# Drift momentum and the $2U_p$ cutoff of direct electrons

An electron set free inside a laser pulse keeps, after the pulse has passed, a momentum fixed by the vector potential at the instant of its release. We derive this relation and, from it, the range of final energies for linear, elliptical and circular polarisation.

## Premises and conventions

Atomic units (a.u., $\hbar=m_e=e=4\pi\varepsilon_0=1$) are used unless SI units are named. The electron has charge $-1$, so an electric field $\mathbf E$ exerts the force $-\mathbf E$ on it. The vector potential is defined without a factor of $c$:

$$
\mathbf A(t)=\int_t^{\infty}\mathbf E(t')\,dt',\qquad \mathbf E(t)=-\frac{d\mathbf A}{dt}. \tag{1}
$$

The upper limit fixes the additive constant, so that $\mathbf A$ vanishes once the pulse is over. We adopt four premises.

**P1.** The field is classical and uniform in space (the dipole approximation). It acts through the electric force alone, and the motion is nonrelativistic.

**P2.** The electron is born at a time $t_0$, at the position of the ion, which is taken as the origin, and with zero velocity.

**P3.** After $t_0$ the ion exerts no force on the electron, either by long-range attraction or in a collision. An electron that moves in this way is called *direct*.

**P4.** The vector potential is a monochromatic wave multiplied by a smooth envelope $f(t)$:

$$
\mathbf A(t)=f(t)\,\frac{F}{\omega}\left(-\sin\omega t\;\hat{\mathbf x}+\xi\cos\omega t\;\hat{\mathbf y}\right). \tag{2}
$$

The envelope obeys $0\le f\le1$, vanishes before and after the pulse, and equals 1 on a flat top that lasts many cycles. Births take place on the flat top unless stated otherwise.

On the flat top, Eqs. (1) and (2) give

$$
\mathbf E(t)=F\left(\cos\omega t\;\hat{\mathbf x}+\xi\sin\omega t\;\hat{\mathbf y}\right). \tag{3}
$$

Here $F>0$ is the largest magnitude that the field reaches, and $\xi$, with $0\le\xi\le1$, is the ellipticity. Linear polarisation is $\xi=0$ and circular polarisation is $\xi=1$. We write $\varphi=\omega t$ for the phase and $\varphi_0=\omega t_0$ for the birth phase. An overbar denotes the average over one period $T=2\pi/\omega$ of the flat top.

## The drift momentum

By P1 and P3, Newton's equation for the velocity $\mathbf v$ at $t>t_0$ is

$$
\frac{d\mathbf v}{dt}=-\mathbf E(t)=\frac{d\mathbf A}{dt}.
$$

Both sides are total time derivatives, so the difference

$$
\mathbf p=\mathbf v(t)-\mathbf A(t) \tag{4}
$$

is constant. This is the canonical momentum of the Hamiltonian $\tfrac12(\mathbf p+\mathbf A)^2$, which does not contain the position because the field is uniform. We evaluate the constant at the birth time, where P2 gives $\mathbf v(t_0)=0$:

$$
\boxed{\;\mathbf p=-\mathbf A(t_0)\;}\qquad\text{and}\qquad \mathbf v(t)=\mathbf A(t)-\mathbf A(t_0). \tag{5}
$$

The velocity is the sum of a constant part $\mathbf p$ and an oscillating part $\mathbf A(t)$, the quiver velocity. On the flat top $\overline{\mathbf A}=0$, so $\overline{\mathbf v}=\mathbf p$: the centre of the oscillation moves with the constant velocity $\mathbf p$, which is therefore called the *drift momentum*.

After the pulse $\mathbf A=0$, and Eq. (4) gives $\mathbf v=\mathbf p$. The drift momentum is thus also the momentum with which the electron reaches a detector. Its final kinetic energy, the *drift energy*, is

$$
W=\tfrac12\,p^2=\tfrac12\,\mathbf A^2(t_0). \tag{6}
$$

No step from Eq. (4) to Eq. (6) required the envelope to vary slowly. For a birth on the flat top, every envelope allowed by P4 gives the same final momentum, whatever the length and shape of its falling edge.

## The ponderomotive energy

The ponderomotive energy $U_p$ is defined as the cycle-averaged kinetic energy of the quiver motion. Since $\sin^2\varphi$ and $\cos^2\varphi$ both average to $\tfrac12$, Eq. (2) gives

$$
U_p=\tfrac12\,\overline{\mathbf A^2}=\frac{(1+\xi^2)F^2}{4\omega^2}. \tag{7}
$$

In SI units the intensity of a plane wave in vacuum is $I=\varepsilon_0c\,\overline{\mathbf E^2}=\tfrac12\varepsilon_0c\,(1+\xi^2)F^2$. Restoring the charge and mass in Eq. (7) and eliminating $F$, we obtain

$$
U_p=\frac{e^2I}{2\varepsilon_0c\,m_e\omega^2}\qquad\text{(SI)}. \tag{8}
$$

At a given intensity and frequency, $U_p$ is therefore the same for every ellipticity. It is proportional to $I\lambda^2$, where $\lambda=2\pi c/\omega$ is the wavelength.

The mean kinetic energy on the flat top follows by squaring $\mathbf v=\mathbf p+\mathbf A$. The cross term averages to zero, which leaves

$$
\tfrac12\,\overline{\mathbf v^2}=\tfrac12\,p^2+\mathbf p\cdot\overline{\mathbf A}+\tfrac12\,\overline{\mathbf A^2}=W+U_p. \tag{9}
$$

The detector receives $W$, and the remainder is accounted for by the work of the field. From a time $t$ on the flat top to the end of the pulse, this work is

$$
\int_t^\infty(-\mathbf E)\cdot\mathbf v\,dt'=\int_t^\infty\frac{d\mathbf A}{dt'}\cdot(\mathbf p+\mathbf A)\,dt'=-\mathbf p\cdot\mathbf A(t)-\tfrac12\,\mathbf A^2(t).
$$

Averaged over the starting time $t$, it equals $-U_p$. A spatially uniform pulse takes the quiver energy back as it ends.

## Linear polarisation and the cutoff

For $\xi=0$ the field on the flat top is $F\cos\omega t$ along $x$, the vector potential is $-(F/\omega)\sin\omega t$, and $U_p=F^2/4\omega^2$. The motion is confined to the $x$ axis. Equation (5) becomes

$$
p_x=\frac F\omega\sin\varphi_0,\qquad v_x(t)=\frac F\omega\left(\sin\varphi_0-\sin\varphi\right). \tag{10}
$$

Inserting $p_x$ into Eq. (6) and using $F^2/2\omega^2=2U_p$, we find

$$
\boxed{\;W=2U_p\sin^2\omega t_0\le 2U_p\;} \tag{11}
$$

As the birth phase runs through a cycle, the final momenta fill the interval $|p_x|\le p_{\max}$, with

$$
p_{\max}=\frac F\omega=2\sqrt{U_p},
$$

and the final energies fill the interval from 0 to $2U_p$. The upper end is the *cutoff* of the direct electrons. For a birth on the rising or falling edge, Eqs. (2) and (6) give $W=2U_pf^2(t_0)\sin^2\varphi_0$. Because $f\le1$, the bound holds for births anywhere in the pulse, with $U_p$ taken at its flat-top value.

The relation $\sin^2\varphi_0=1-\cos^2\varphi_0$ expresses Eq. (11) through the field at birth:

$$
W=2U_p\left[1-\frac{\mathbf E^2(t_0)}{F^2}\right]. \tag{12}
$$

An electron born at a crest of the field ends at rest. The cutoff energy belongs to an electron born at a zero of the field.

The bound applies to the final energy. During the pulse, Eq. (10) gives the kinetic energy $2U_p(\sin\varphi_0-\sin\varphi)^2$, which reaches $8U_p$ when the two sines equal $+1$ and $-1$. This also shows the role of P4. If the field $F\cos\omega t$ were cut off abruptly at a time $t_1$, the electron would keep the velocity $(F/\omega)(\sin\omega t_0-\sin\omega t_1)$. Equation (5) would still hold, but the vector potential of Eq. (1) would contain the constant offset $(F/\omega)\sin\omega t_1$. The cutoff at $2U_p$ rests on the absence of such an offset, that is, on $\overline{\mathbf A}=0$.

## Two birth phases for each momentum

By Eq. (10), the phases $\varphi_0$ and $\pi-\varphi_0$ lead to the same drift momentum. Their trajectories differ. Integrating $v_x$ from the origin gives

$$
x(t)=\frac{F}{\omega^2}\,g(\varphi),\qquad g(\varphi)=\cos\varphi-\left[\cos\varphi_0-(\varphi-\varphi_0)\sin\varphi_0\right]. \tag{13}
$$

The oscillating part has the amplitude $F/\omega^2$. The square bracket is the tangent to the curve $\cos\varphi$ at $\varphi_0$, so the electron is back at the origin whenever the curve meets this tangent again.

For a birth after the crest, $0<\varphi_0<\pi/2$, we have $g(\varphi_0)=g'(\varphi_0)=0$ and $g''(\varphi_0)=-\cos\varphi_0<0$. Hence $g$ is negative at first. One period later $g(\varphi_0+2\pi)=2\pi\sin\varphi_0>0$. By the intermediate value theorem the electron crosses the origin within that period, provided that the flat top lasts so long. Under P3 it passes undeflected.

For a birth before the crest, $-\pi/2<\varphi_0<0$, the tangent has positive slope. The cosine is strictly concave between $-\pi/2$ and $\pi/2$, so it lies below the tangent for $\varphi_0<\varphi\le\pi/2$. In particular the tangent exceeds 1 at $\varphi=0$. Since it keeps rising, it stays above the cosine at all later phases, and this electron does not return during the flat top.

Shifting both $\varphi$ and $\varphi_0$ by $\pi$ reverses the sign of $g$. The birth phase $\pi-\varphi_0$ therefore gives the mirror image of the trajectory born at $-\varphi_0$. It follows that each momentum with $0<|p_x|<p_{\max}$ is produced twice per cycle, once by a trajectory that recrosses the origin and once by one that does not. The trajectories that do not recross it cover the whole range $0<W<2U_p$ by themselves.

## The distribution below the cutoff

Equation (11) assigns an energy to each birth time. To obtain a spectrum we add a premise about how often each birth time occurs. Let electrons be born at a rate $\Gamma(|\mathbf E|)$ that depends on the instantaneous magnitude of the field alone. Let the supply of atoms be constant over a whole number of flat-top cycles, and let the probabilities of different births add.

The four phases $\pm\varphi_0$ and $\pi\pm\varphi_0$ share the same $|\mathbf E|$ and the same $W$, so it suffices to consider $0\le\varphi_0\le\pi/2$. On this interval the scaled energy $u=W/2U_p=\sin^2\varphi_0$ increases monotonically, with

$$
\frac{du}{d\varphi_0}=2\sin\varphi_0\cos\varphi_0=2\sqrt{u(1-u)}.
$$

The probability of a birth in $d\varphi_0$ is $\Gamma\,d\varphi_0/Z$, where $Z$ normalises the total to 1. Setting this equal to $P(u)\,du$ and using Eq. (12) for the field at birth gives

$$
P(u)=\frac{\Gamma\!\left(F\sqrt{1-u}\right)}{2Z\sqrt{u(1-u)}},\qquad Z=\int_0^{\pi/2}\Gamma(F\cos\varphi_0)\,d\varphi_0, \tag{14}
$$

for $0<u<1$, and $P=0$ for $u>1$. The rate sets the shape of the spectrum, while the upper bound is the same for every rate.

A constant rate gives $P(u)=1/\bigl[\pi\sqrt{u(1-u)}\bigr]$. This distribution is symmetric about $u=\tfrac12$, so its mean energy is $U_p$, and it has integrable singularities at both ends.

As a model of a rate that rises steeply with the field, take

$$
\Gamma=\Gamma_0\exp\!\left(-\frac{F_0}{|\mathbf E|}\right), \tag{15}
$$

where the field scale $F_0$ is an assumed parameter and the constant $\Gamma_0$ cancels from Eq. (14). With $b=F_0/F$,

$$
P(u)\propto\frac{\exp\!\left(-b/\sqrt{1-u}\right)}{\sqrt{u(1-u)}}. \tag{16}
$$

In terms of $y=1/\sqrt{1-u}$, the right-hand side is $y\,e^{-by}/\sqrt u$, which tends to zero as $u\to1$. For this rate the spectrum falls continuously to zero at the cutoff, because the fastest electrons must be born where the field vanishes.

## Elliptical and circular polarisation

For general $\xi$, Eqs. (2) and (5) give

$$
\mathbf p=\frac F\omega\left(\sin\varphi_0\;\hat{\mathbf x}-\xi\cos\varphi_0\;\hat{\mathbf y}\right). \tag{17}
$$

The final momenta lie on an ellipse in the plane of polarisation, with semi-axes $F/\omega$ and $\xi F/\omega$. The double-angle formulas and Eq. (7) turn the drift energy into

$$
W=\frac{F^2}{2\omega^2}\left(\sin^2\varphi_0+\xi^2\cos^2\varphi_0\right)=U_p\left[1-\frac{1-\xi^2}{1+\xi^2}\cos2\varphi_0\right]. \tag{18}
$$

Since $\cos2\varphi_0$ ranges from $-1$ to $1$,

$$
\frac{2\xi^2}{1+\xi^2}\,U_p\le W\le\frac{2}{1+\xi^2}\,U_p. \tag{19}
$$

This band is centred on $U_p$. It extends from 0 to $2U_p$ at $\xi=0$ and narrows as $\xi$ grows. At $\xi=1$ the field has the constant magnitude $F$, Eq. (7) gives $U_p=F^2/2\omega^2$, and the band shrinks to a single energy:

$$
\boxed{\;|\mathbf p|=\frac F\omega=\sqrt{2U_p},\qquad W=U_p\;}\qquad\text{(circular)}. \tag{20}
$$

The final momenta form a ring. Comparison of Eqs. (3) and (17) shows that $\mathbf p=\mathbf E(t_0)\times\hat{\mathbf z}/\omega$, so each electron drifts at right angles to the field that was present at its birth. The birth time sets the position on the ring and leaves the energy unchanged. A rate $\Gamma(|\mathbf E|)$ is constant in this field and populates the ring uniformly.

None of these electrons returns to the ion during the flat top. After a phase $\theta=\varphi-\varphi_0$, the vector $\mathbf A(t)$ has turned through the angle $\theta$ from $\mathbf A(t_0)=-\mathbf p$. The component of $\mathbf v=\mathbf p+\mathbf A$ along $\mathbf p$ is then $(F/\omega)(1-\cos\theta)$. Its time integral is $(F/\omega^2)(\theta-\sin\theta)$, which is positive for every $\theta>0$.

A comparison of the two polarisations has to specify what is held fixed. At equal peak field $F$, the ring has the radius $p_{\max}$ of the linear case, and the circular wave carries twice the intensity and has twice the $U_p$. At equal intensity, $U_p$ is the same by Eq. (8), and the circular field is weaker by the factor $1/\sqrt2$. The ring then has the radius $p_{\max}/\sqrt2$, and its energy is half the linear cutoff.

## The same law for a wave packet

We now keep P1, P3 and P4 and replace the point particle of P2 by a normalised wave packet, whose momentum amplitude at $t_0$ is $\chi(\mathbf k)$. In the length gauge the Schrödinger equation is

$$
i\,\partial_t\Psi=\left[-\tfrac12\nabla^2+\mathbf E(t)\cdot\mathbf r\right]\Psi. \tag{21}
$$

It is solved by the Volkov waves

$$
\psi_{\mathbf p}=(2\pi)^{-3/2}\exp\left(i[\mathbf p+\mathbf A(t)]\cdot\mathbf r-\frac i2\int_{t_0}^t[\mathbf p+\mathbf A(t')]^2\,dt'\right). \tag{22}
$$

Indeed, $i\,\partial_t$ multiplies $\psi_{\mathbf p}$ by $-\dot{\mathbf A}\cdot\mathbf r+\tfrac12(\mathbf p+\mathbf A)^2$. The first term is $\mathbf E\cdot\mathbf r$ by Eq. (1), and the second is the factor produced by $-\tfrac12\nabla^2$.

At $t_0$ the wave $\psi_{\mathbf p}$ is a plane wave of momentum $\mathbf k=\mathbf p+\mathbf A(t_0)$. The solution that matches the initial packet is therefore

$$
\Psi(\mathbf r,t)=\int d^3p\;\chi\bigl(\mathbf p+\mathbf A(t_0)\bigr)\,\psi_{\mathbf p}(\mathbf r,t).
$$

After the pulse, $\psi_{\mathbf p}$ is a plane wave of momentum $\mathbf p$ times a phase factor, so the final momentum distribution is

$$
\rho(\mathbf p)=\left|\chi\bigl(\mathbf p+\mathbf A(t_0)\bigr)\right|^2. \tag{23}
$$

The field translates the initial distribution by $-\mathbf A(t_0)$ without changing its shape. Denote expectation values by angle brackets. A packet that is at rest on average, $\langle\mathbf k\rangle=0$, ends with

$$
\langle\mathbf p\rangle=-\mathbf A(t_0),\qquad\langle W\rangle=\tfrac12\,\mathbf A^2(t_0)+\tfrac12\,\langle k^2\rangle. \tag{24}
$$

If $\chi$ vanishes for $|\mathbf k|>k_m$, the triangle inequality gives $|\mathbf p|\le F/\omega+k_m$. For linear polarisation this means

$$
W\le 2U_p+2k_m\sqrt{U_p}+\tfrac12\,k_m^2. \tag{25}
$$

The sharp cutoff of Eq. (11) is the limit $k_m\to0$ of this bound, which is the birth at rest required by P2.

## Numerical illustration: potassium in a mid-infrared field

Let potassium atoms be ionised by light of wavelength 3.2 µm and flat-top intensity 2 × 10¹² W/cm². Under P1–P4 no property of the atom enters Eqs. (11) and (20), so these two data fix the cutoff and the ring.

The photon energy is 0.387 eV, which corresponds to $\omega=$ 0.0142 a.u., and the period is 10.7 fs. For linear polarisation the amplitude is $F=\sqrt{2I/\varepsilon_0c}=$ 3.88 × 10⁹ V/m, or 0.00755 a.u. Equation (7) gives $U_p=$ 1.91 eV.

The direct electrons thus extend to $2U_p=$ 3.82 eV, which is 9.87 photon energies. The largest drift momentum is $p_{\max}=$ 0.530 a.u., and the quiver amplitude is $F/\omega^2=$ 1.97 nm. Equations (10) and (11) give the following values over the quarter cycle after a crest.

| Birth phase $\varphi_0$ | Delay after crest (fs) | Field at birth, in units of $F$ | $p_x$ (a.u.) | $W$ (eV) |
|---|---|---|---|---|
| $0$ | 0 | 1 | 0 | 0 |
| $\pi/12$ | 0.445 | 0.966 | 0.137 | 0.256 |
| $\pi/6$ | 0.890 | 0.866 | 0.265 | 0.956 |
| $\pi/4$ | 1.33 | 0.707 | 0.375 | 1.91 |
| $\pi/3$ | 1.78 | 1/2 | 0.459 | 2.87 |
| $\pi/2$ | 2.67 | 0 | 0.530 | 3.82 |

To weight these births, take the model rate of Eq. (15) with an assumed $F_0=$ 0.1 a.u., so that $b=$ 13.2. Integration of Eq. (14) gives a mean drift energy of 0.232 eV, and a fraction 5.8 × 10⁻⁴ of the electrons has $W>U_p$. These two numbers belong to the model rate and are not properties of potassium.

For circular polarisation at the same intensity, the field has the constant magnitude 0.00534 a.u., and $U_p$ is unchanged. By Eq. (20) the final momenta lie on a ring of radius 0.375 a.u., and every direct electron born at rest on the flat top arrives with the energy 1.91 eV, half the cutoff for linear polarisation.

The birth phase $\varphi_0$ runs over half a cycle in the figure, which shows the drift energy of Eq. (18) for three ellipticities at the fixed wavelength of 3.2 µm and intensity of 2 × 10¹² W/cm². For linear polarisation $W$ rises from zero for a birth at a crest to the cutoff of 3.82 eV for a birth at the zero of the field, $\varphi_0=\pi/2$. For $\xi=1/2$ it stays between 0.765 and 3.06 eV, and for circular polarisation it equals $U_p=$ 1.91 eV at every birth phase.

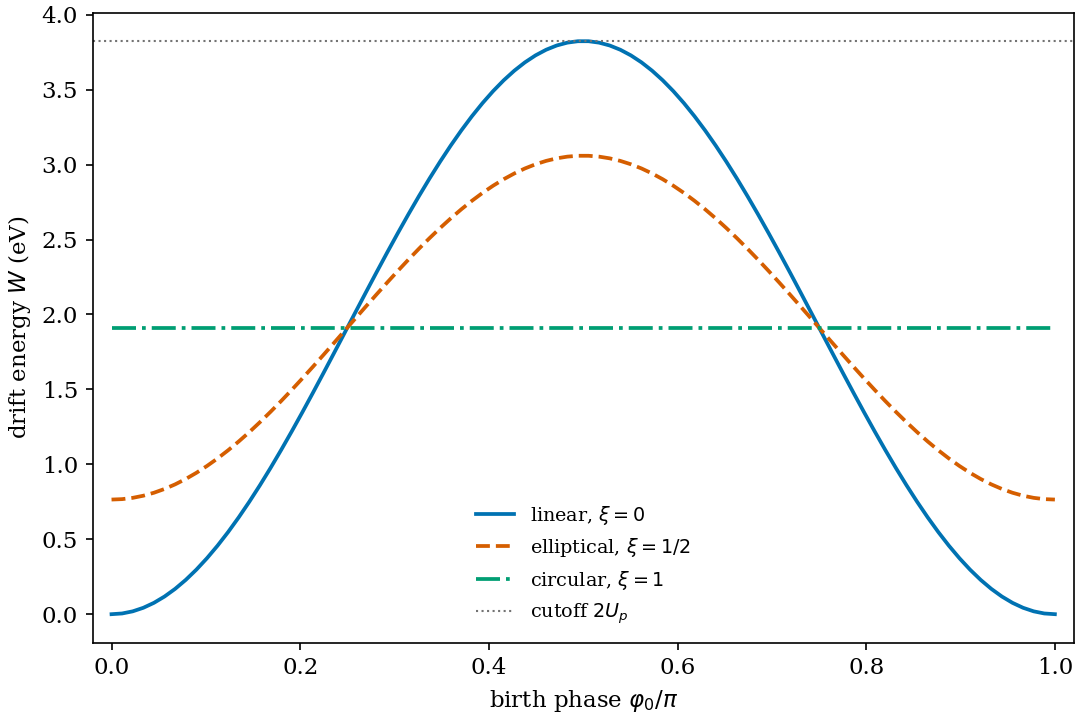

